Two opposed radio-frequency sheaths as one linear capacitor

Model and conventions

Two parallel plates of area A face each other across a gap L. Electrode a lies at x = 0 and electrode b at x = L. SI units are used, e is the positive elementary charge, ε₀ is the vacuum permittivity, and E is the x component of the electric field. Angle brackets ⟨ ⟩ denote an average over one drive period. The homogeneous model of a symmetric discharge consists of six premises.

P1. The field is electrostatic and uniform over the plate area, so it is a function of x and the time t.

P2. Singly charged positive ions fill the gap with a density n that is uniform and constant in time.

P3. The electrons have density n in a central slab, the plasma, and density zero in two sheaths of widths s_a(t) and s_b(t) next to the electrodes. The electron temperature is taken to zero, and the slab has sharp edges.

P4. The field inside the slab is zero.

P5. A current I(t) = I₁ cos ωt enters electrode a and leaves electrode b, and it counts as positive in the +x direction. It crosses the sheaths as displacement current.

P6. A steady ion flux reaches each electrode. It is taken to be so small that it is dropped from the current in P5, but each electrode must collect an equal electron charge in every period.

The sheath voltage V_a is the potential of the plasma minus that of electrode a, and V_b is the potential of the plasma minus that of electrode b. The terminal voltage V is the potential of a minus that of b. The plasma potential drops out of this difference, which leaves V = V_b − V_a.

Problem 1. One sheath at one instant

Find the field and the voltage of each sheath for given widths. Then find the differential capacitance of a single sheath.

Solution. A sheath contains ions and no electrons, so Gauss's law reads ∂E/∂x = en/ε₀. By P4 the field vanishes at the plasma edges, x = s_a and x = L − s_b. Integration from these edges gives

E = (en/ε₀)(x − s_a) in sheath a,
E = (en/ε₀)(x − L + s_b) in sheath b.   (1)

The field is negative in sheath a and positive in sheath b. In both it points from the plasma to the electrode, so it pushes electrons back into the plasma.

The potential difference across a sheath is the area under the curve of |E|. This area is a triangle with base s_a and height en s_a/ε₀ in sheath a, and likewise in sheath b:

V_a = en s_a²/(2ε₀),   V_b = en s_b²/(2ε₀).   (2)

Each voltage is quadratic in its width. Sheath a holds the ion charge q_a = enA s_a, and the electrode carries the opposite charge. A change ds_a alters the charge by enA ds_a and the voltage by (en s_a/ε₀) ds_a. The ratio of the two is the differential capacitance, and sheath b follows in the same way:

C_a = dq_a/dV_a = ε₀A/s_a,   C_b = ε₀A/s_b.   (3)

A single sheath is therefore a nonlinear capacitor: its capacitance falls as its voltage rises.

Problem 2. Motion of the sheath edges

Find s_a(t) and s_b(t) under the sinusoidal current, and show that their sum is constant.

Solution. The displacement current through a sheath is ε₀A ∂E/∂t, taken at fixed x. In (1) the time dependence lies in the widths, so P5 gives

I = −enA ds_a/dt,   I = +enA ds_b/dt.   (4)

A positive current narrows sheath a and widens sheath b. This agrees with the motion of the electrons, which move toward −x when they carry current toward +x.

Insert I = I₁ cos ωt and integrate over time:

s_a = ⟨s_a⟩ − s₀ sin ωt,   s_b = ⟨s_b⟩ + s₀ sin ωt,   (5)

where the amplitude of the edge motion is

s₀ = I₁/(enωA).   (6)

The oscillating terms in (5) are equal and opposite, so s_a + s_b does not depend on time. The electron slab keeps its thickness and swings between the electrodes as a rigid block, with displacement amplitude s₀. The two mean widths are integration constants that the current does not fix.

Problem 3. Mean width and waveform of one sheath

Use the charge balance P6 to fix the mean widths. Then resolve each sheath voltage into its harmonics.

Solution. By (2), a sheath of nonzero width presents a potential barrier to electrons, and electrons at zero temperature cannot cross it. P6 requires that electrons reach each electrode, so each width must fall to zero at some instant of the period. A width cannot be negative, so its minimum is zero. The minima in (5) are ⟨s_a⟩ − s₀ and ⟨s_b⟩ − s₀. Both mean widths thus equal s₀, and

s_a = s₀(1 − sin ωt),   s_b = s₀(1 + sin ωt),   s_a + s_b = 2s₀.   (7)

Sheath a collapses at ωt = π/2, when sheath b has its largest width 2s₀. Half a period later the roles are exchanged. The slab has thickness L − 2s₀, so the model requires 2s₀ < L.

Define the voltage scale

U = en s₀²/(2ε₀).   (8)

Equations (2) and (7) give V_a = U(1 − sin ωt)² and V_b = U(1 + sin ωt)². Expand the squares and use sin²ωt = (1 − cos 2ωt)/2:

V_a = U[3/2 − 2 sin ωt − (1/2) cos 2ωt],
V_b = U[3/2 + 2 sin ωt − (1/2) cos 2ωt].   (9)

Each sheath voltage swings between 0 and 4U. It has a mean 3U/2, a fundamental of amplitude 2U and a second harmonic of amplitude U/2. The second harmonic is thus one quarter of the fundamental, whatever the current.

Problem 4. Voltage across the pair

Find the terminal voltage and its harmonic content. Express the voltages of a single sheath through the terminal amplitude.

Solution. In (9) the mean and the second harmonic are the same for both sheaths, while the fundamentals have opposite signs. The difference V = V_b − V_a removes the first two and doubles the third:

V = V₁ sin ωt,   V₁ = 4U = 2en s₀²/ε₀.   (10)

The terminal voltage is a pure sinusoid at the drive frequency, with no direct component and no higher harmonic.

Factoring the difference of the two squares in (2) shows the reason:

V = (en/(2ε₀))(s_b + s_a)(s_b − s_a).   (11)

The first bracket is the constant 2s₀. The second is 2s₀ sin ωt, which is proportional to the displacement of the slab. A difference of two quadratic voltages is linear in the displacement because the sum of the widths is fixed.

With U = V₁/4, each sheath has the peak voltage V₁, a fundamental of amplitude V₁/2, a second harmonic of amplitude V₁/8 and the mean

⟨V_a⟩ = ⟨V_b⟩ = 3V₁/8.   (12)

If electrode b is grounded, the plasma potential equals V_b. The second harmonic is then present in the plasma potential although it is absent from the terminal voltage.

Problem 5. The equivalent capacitor

Show that the pair obeys the law of a capacitor with constant capacitance. Confirm the value from the two differential capacitances and from the stored energy.

Solution. Differentiate (10) and use (6) in the form enωs₀ = I₁/A:

dV/dt = (2enωs₀²/ε₀) cos ωt = (2s₀/(ε₀A)) I₁ cos ωt.

Hence

I = C dV/dt,   C = ε₀A/(2s₀).   (13)

This is the capacitance of a vacuum gap whose width is the sum of the two sheath widths. The current leads the voltage by a quarter period, the amplitudes obey V₁ = I₁/(ωC), and the mean power ⟨IV⟩ taken by the pair is zero.

For the first confirmation, combine the capacitances (3) in series:

1/C_a + 1/C_b = (s_a + s_b)/(ε₀A) = 2s₀/(ε₀A) = 1/C.

Each term on the left varies during the period, but their sum is constant.

For the second, integrate the energy density ε₀E²/2 over both sheaths with the fields (1). The stored energy is

W = Ae²n²(s_a³ + s_b³)/(6ε₀).

From (7), s_a³ + s_b³ = 2s₀³ + 6s₀³ sin²ωt. From (10) and (13), CV²/2 = (Ae²n²s₀³/ε₀) sin²ωt. Together these give

W = Ae²n²s₀³/(3ε₀) + CV²/2.   (14)

The first term is constant, so the energy that the pair exchanges with the circuit is that of the capacitor C.

Problem 6. What "linear" means here

Find how V₁ and C depend on the current amplitude when n, ω and A are held fixed. Then express the results through the voltage amplitude.

Solution. Insert (6) into (10) and (13):

V₁ = 2I₁²/(ε₀enω²A²),   C = ε₀enωA²/(2I₁).   (15)

At fixed I₁ the capacitance is constant through the period, and the waveform is undistorted. A change of I₁ changes the mean widths through the charge balance of Problem 3, and so it changes the capacitance. At fixed density, doubling the current doubles s₀, halves C and multiplies V₁ by four. The slope dV₁/dI₁ from one steady state to the next is 2/(ωC), twice the ratio V₁/I₁. The pair is thus a linear capacitor at fixed I₁, with a value that belongs to that operating point.

Solving (10) for s₀ and using (13) and (6) gives

s₀ = √(ε₀V₁/(2en)),   C = A√(ε₀en/(2V₁)),   I₁ = ωA√(ε₀enV₁/2).   (16)

At fixed voltage and density, the sheath width and the capacitance do not depend on frequency, and the current is proportional to frequency.

Problem 7. The role of symmetry

Let the two sheaths have their own areas A_a and A_b and their own uniform densities n_a and n_b. Treat each as planar, and let a field-free plasma carry the same current I₁ cos ωt from one to the other. When does the second harmonic cancel?

Solution. The steps that led to (9) apply to each sheath separately. By (6) and (8) the two voltage scales are

U_a = I₁²/(2ε₀eω²n_aA_a²),   U_b = I₁²/(2ε₀eω²n_bA_b²).

The terminal voltage is U_b(1 + sin ωt)² − U_a(1 − sin ωt)², which expands to

V = 2(U_a + U_b) sin ωt + (U_b − U_a)[3/2 − (1/2) cos 2ωt].   (17)

The direct component and the second harmonic vanish together, if and only if n_aA_a² = n_bA_b². The symmetric discharge meets this condition. Otherwise the ratio of the second harmonic to the fundamental is |U_b − U_a|/[4(U_a + U_b)].

For equal densities and A_b = 2A_a, we have U_b = U_a/4, and the ratio is 3/20. The mean of V is then −9U_a/8, so the smaller electrode is biased negatively with respect to the larger one.

Problem 8. A field inside the plasma

Return to the symmetric discharge and drop P4. Let the electrons have mass m and a constant momentum-transfer collision frequency ν. Keep as a premise that each sheath collapses once per period. Find the impedance of the discharge in the periodic steady state.

Solution. Let ξ(t) be the displacement of the slab toward +x, so that s_a = ⟨s⟩ + ξ and s_b = ⟨s⟩ − ξ. The slab is neutral, so its field E_p(t) is uniform. This field adds to both sheath fields in (1), and it therefore adds E_pL to the terminal voltage (11). The current in the slab is the sum of the electron current and the displacement current. With Newton's law for the electrons, the three equations are

m(d²ξ/dt² + ν dξ/dt) = −eE_p,
I = −enA dξ/dt + ε₀A dE_p/dt,
V = E_pL − 2en⟨s⟩ξ/ε₀.

They are linear with constant coefficients, so the steady-state voltage is again a sinusoid at the drive frequency.

Write each oscillating quantity as the real part of a complex amplitude times exp(jωt), with j² = −1, and call the amplitude of the displacement ξ₁. Define the electron plasma frequency ω_p and a dimensionless number δ by

ω_p² = e²n/(ε₀m),   δ = (ω² − jων)/ω_p².   (18)

The first equation gives the field amplitude (en/ε₀)δξ₁. The second then gives I₁ = −jωenA(1 − δ)ξ₁, and the third gives the voltage amplitude (en/ε₀)(δL − 2⟨s⟩)ξ₁. Collapse once per period means ⟨s⟩ = |ξ₁|. The ratio of the voltage amplitude to I₁ is the impedance:

Z = (2⟨s⟩ − δL)/[jωε₀A(1 − δ)],   ⟨s⟩ = s₀/|1 − δ|.   (19)

As δ tends to zero, Z tends to 1/(jωC) with the capacitance (13). Since L > 2s₀, the single condition |δ|L/(2s₀) ≪ 1 makes both |δ| and the slab term small, and the discharge then has the impedance of the sheath pair to leading order.

Problem 9. A parallel-plate H₂ reactor at 27.12 MHz

A hydrogen discharge runs between two equal circular electrodes of diameter 300 mm, set 30 mm apart. It is driven at f = 27.12 MHz with a current amplitude of 8 A. Describe it by P1 to P6 with an assumed ion density n = 2.0 × 10¹⁵ m⁻³. All results are those of this model system.

(a) Find the sheath widths and the voltages.
(b) Find the capacitance and the series inductance that cancels its reactance.
(c) The current is raised to 12 A with the density and the inductance unchanged. Find the new voltage and the net reactance.

Solution. (a) The electrode area is A = 0.0707 m², and ω = 2πf = 1.70 × 10⁸ rad/s. Equation (6) gives

s₀ = I₁/(enωA) = 2.07 mm.

Each sheath swings between zero and 4.15 mm. The slab is 25.9 mm thick, so the condition 2s₀ < L holds. Equations (8) and (10) give U = 77.7 V and

V₁ = 2en s₀²/ε₀ = 311 V.

Equations (2) and (7) give these values at four phases:

ωt | s_a (mm) | s_b (mm) | V_a (V) | V_b (V) | V (V)
0 | 2.07 | 2.07 | 77.7 | 77.7 | 0
π/6 | 1.04 | 3.11 | 19.4 | 174.9 | 155.5
π/2 | 0 | 4.15 | 0 | 311.0 | 311.0
3π/2 | 4.15 | 0 | 311.0 | 0 | −311.0

At ωt = π/6 the terminal voltage is half its peak, as a sinusoid requires. By (12) each sheath has a mean voltage of 117 V. Each also carries a fundamental of 155 V and a second harmonic of 38.9 V in amplitude. The second harmonics cancel at the terminals.

How do two distorted sheath voltages combine into an undistorted terminal voltage? The plot shows V_a, V_b and V = V_b − V_a over one period at 27.12 MHz, 8 A and n = 2.0 × 10¹⁵ m⁻³. Each sheath voltage is flat near its collapse and rises to a narrower peak of 311 V half a period later, yet the difference of the two is a pure sinusoid of that amplitude with zero mean.

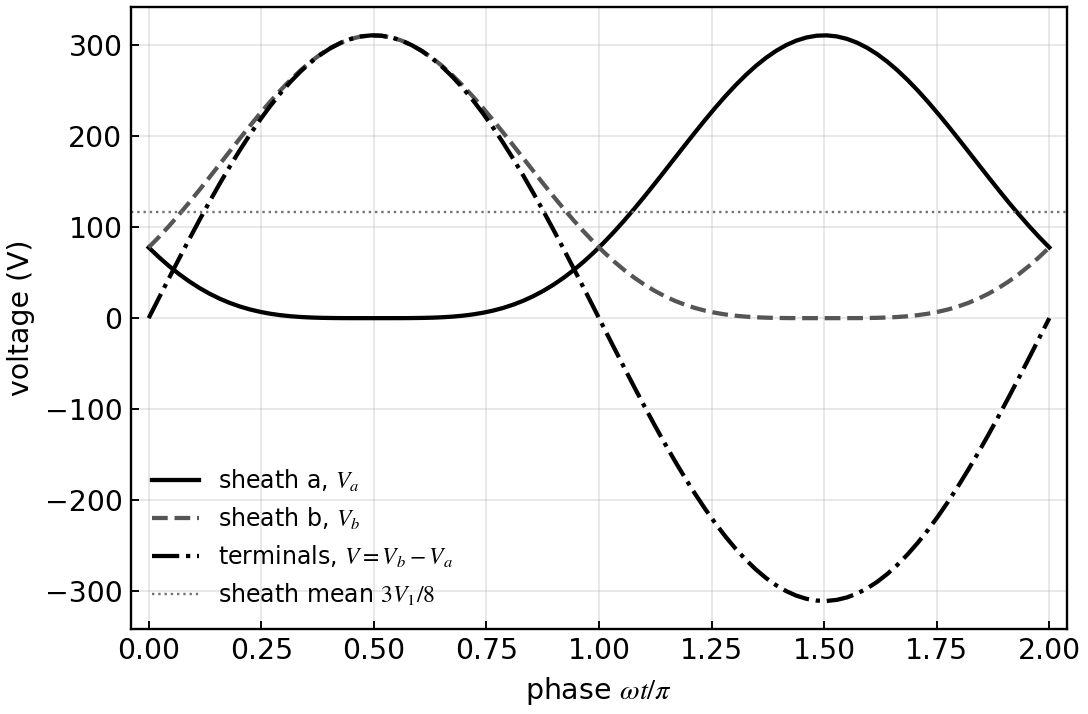

(b) Equation (13) gives

C = ε₀A/(2s₀) = 151 pF.

Its reactance has the magnitude 1/(ωC) = 38.9 Ω, and multiplication by I₁ returns the amplitude V₁ found in (a). The series inductance that cancels this reactance is 1/(ω²C) = 228 nH.

(c) By (6) and (15), the amplitude s₀ grows to 3.11 mm, which still satisfies 2s₀ < L. The voltage amplitude rises to 700 V, and the capacitance falls to 101 pF. The inductor still contributes +38.9 Ω, while the sheaths now contribute −58.3 Ω. The net reactance is capacitive, with magnitude 19.4 Ω. The voltage is sinusoidal at both currents, but each current needs its own inductance.

Problem 10. Four ratios at this operating point

For the same reactor at 8 A, assume H₃⁺ ions of mass M = 3 amu, an electron thermal energy kT_e = 3 eV and a collision frequency ν = 1.0 × 10⁸ s⁻¹. Assume also that ions flow to each electrode with the flux n u_B, where u_B = √(kT_e/M) is the Bohm speed. Evaluate the oscillation of the ions at the drive frequency, the electron thermal energy, the ion current and the voltage due to the slab field, each against the corresponding quantity that the model keeps.

Solution. For the ion oscillation, take the field at electrode a. By (1) and (7) it is −(en s₀/ε₀)(1 − sin ωt), so its oscillating part has the amplitude en s₀/ε₀. By Newton's law, a free ion in a uniform field of this amplitude oscillates with the displacement amplitude e²n s₀/(ε₀Mω²). Relative to the amplitude s₀ of the electron edge, this is

e²n/(ε₀Mω²) = 4.0 percent.

For the electrons, compare the thermal energy with the mean sheath barrier. The ratio kT_e/(e⟨V_a⟩) is 2.6 percent.

The Bohm speed is 9.82 km/s, and the ion current to one electrode is enA u_B = 0.222 A. By (6), its ratio to I₁ is u_B/(ωs₀) = 2.8 percent.

For the slab field, equation (18) gives ω_p = 2.52 × 10⁹ rad/s and |δ| = 0.0053, so that |δ|L/(2s₀) = 3.8 percent. Each of the four ratios is below 5 percent.

With the slab field included, (19) gives a resistance of 0.65 Ω in series with a reactance of −37.9 Ω. The terminal amplitude becomes I₁|Z| = 304 V. This lies 2.4 percent below the 311 V obtained by treating the model H₂ discharge at 27.12 MHz and 8 A as a single linear capacitor of 151 pF.